I want the widest assist slot and the widest assist bar that do not print, first from a model small enough to solve by hand and then from the continuous imaging integral.

Premises

I take scalar light of wavelength λ, a thin mask of transmission 0 or 1 that varies along x alone, and coherent illumination by one plane wave at normal incidence. The lens is in focus and free of aberrations. It passes spatial frequencies |f| ≤ f₀ = NA/λ with unit weight and blocks the rest. Lengths refer to the wafer, and the intensity I = |E|² is 1 for a clear mask.

The resist has a sharp threshold T, with 0 < T < 1. A clear slot in an opaque field prints if its intensity rises to T. An opaque bar in a clear field prints if its intensity falls to T. For an assist of width w I define

a = 2NA w/λ

and keep to 0 < a < 1.

A ring with three modes

I replace the mask by N ≥ 4 sites on a ring, each standing for a strip of width w, so the period is p = Nw. The Fourier modes are exp(2πimj/N)/√N, where j labels the site and m/p is the frequency. The mode m = 0 alone gives a flat image, so the smallest symmetric set that can form a peak is m = −1, 0, +1.

Each mode represents a frequency interval 1/p. I fix the period by requiring three such intervals to fill the pupil, 3/p = 2f₀. Then

p = 3λ/(2NA),  a = 3/N.

The pupil edge lies midway between the first and second orders, so the lens passes just these three modes. It acts on the mask vector as the projector onto them:

P(j,k) = [1 + 2cos(2π(j − k)/N)]/N.

Its trace is 3, shared equally among N sites, so each diagonal element is 3/N = a.

A slot is one open site, j = 0, and its image amplitude is P(j,0). A bar is the clear mask minus that slot. The clear mask is the mode m = 0 and passes unchanged, so the bar amplitude is 1 − P(j,0). At the centre,

I(slot) = a²,  I(bar) = (1 − a)²,

with no expansion in w. Since |P(j,0)| ≤ a < 1, the centre is the brightest site of the slot image and the darkest site of the bar image. The assists therefore stay unprinted when a² < T and (1 − a)² > T respectively, that is,

slot: w < λ√T/(2NA),
bar: w < λ(1 − √T)/(2NA).

The two limits add up to λ/(2NA), and the slot limit is the larger when T > 1/4.

Numbers at the i-line

I take λ = 365 nm, NA = 0.57 and an assumed threshold T = 0.3. The period is 961 nm, and the limits are 175 nm for the slot and 145 nm for the bar. The ring offers the discrete widths p/N:

N = 5: w = 192 nm, I(slot) = 0.360, I(bar) = 0.160; both print.
N = 6: w = 160 nm, I(slot) = 0.250, I(bar) = 0.250; the bar prints, the slot does not.
N = 7: w = 137 nm, I(slot) = 0.184, I(bar) = 0.327; neither prints.

Six sites thus give the ring's widest non-printing slot, with amplitudes 1/2, 1/3, 0, −1/6, 0, 1/3 around the ring. Seven sites give its widest non-printing bar.

Comparison with the continuous line

An isolated slot has the spectrum sin(πwf)/(πf). Integrating from −f₀ to f₀ gives the centre amplitude

A = (2/π) Si(πa/2) = a − π²a³/72 + …,

where Si(z) is the integral of sin(u)/u from 0 to z. The centre intensities are A² for the slot and (1 − A)² for the bar. For a < 1 the spectrum is positive across the pupil, so the slot amplitude nowhere exceeds A in magnitude, and the centre again decides printing.

The ring reproduces the leading term because a single site has a flat spectrum. Replacing sin(πwf)/(πf) by its peak value w turns the integral into 2f₀w = a.

Because sin u < u for u > 0, I have A < a. The ring's inequalities are therefore sufficient for the continuous line, whose own limits are wider. Solving A = √T gives 183 nm for the slot, and A = 1 − √T gives 149 nm for the bar. These exceed the ring's limits by 4.6% and 3.0%.

Solving for each limit means finding the width at which a centre intensity crosses the threshold T = 0.3. The plot shows these intensities against w for λ = 365 nm and NA = 0.57, with the ring's formulas drawn for all widths and the limits of the continuous line marked. The two models agree for narrow assists, but the continuous slot brightens and the continuous bar darkens more slowly, so each reaches T at a slightly larger width than on the ring.

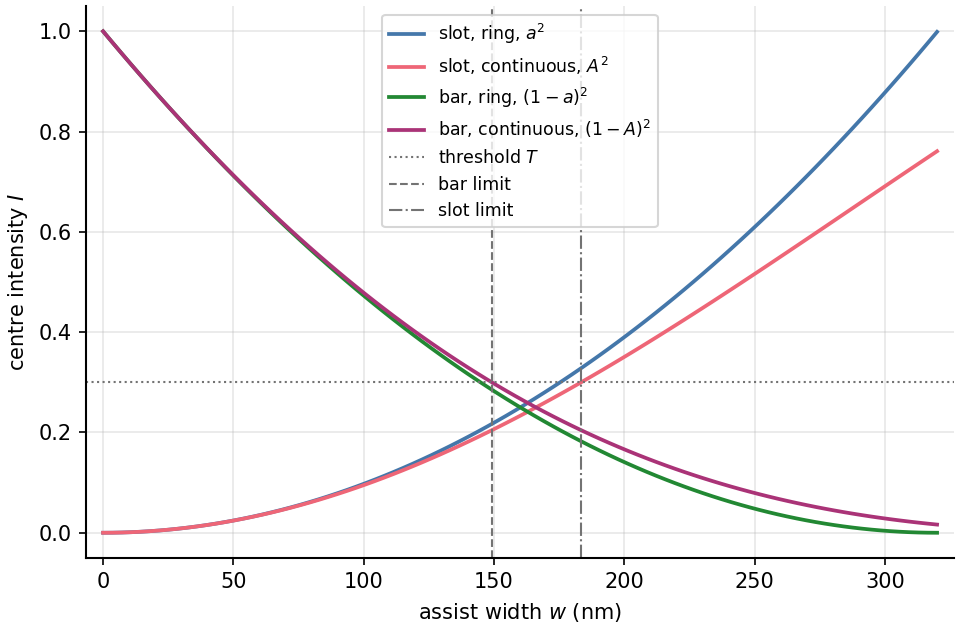

The slot beside a trench

I now add to the continuous dark mask one clear trench of width W, centred a distance d from the slot centre, with d > (W + w)/2. The amplitude response to a thin line is sin(2πf₀x)/(πx). Integrated over the trench, it gives at the slot centre

b = [Si(2πf₀(d + W/2)) − Si(2πf₀(d − W/2))]/π.

Coherent amplitudes add, so the intensity there is (A + b)². For |b| < √T, the slot centre stays below threshold when A < √T − b. A sufficient condition is

w < λ(√T − b)/(2NA).

For W = 400 nm I find these widths for keeping the slot centre below threshold:

d = 500 nm: b = −0.128, sufficient bound 216 nm, limit from the sine integral 233 nm.
d = 800 nm: b = 0.0752, sufficient bound 151 nm, limit from the sine integral 156 nm.

A continuous slot of the six-site width, 160 nm, has centre intensity 0.233 when isolated. This drops to 0.126 at the nearer position and rises to 0.312 at the farther one, where the slot prints. Beside the trench, √T − b thus takes the place of √T in the condition at the slot centre.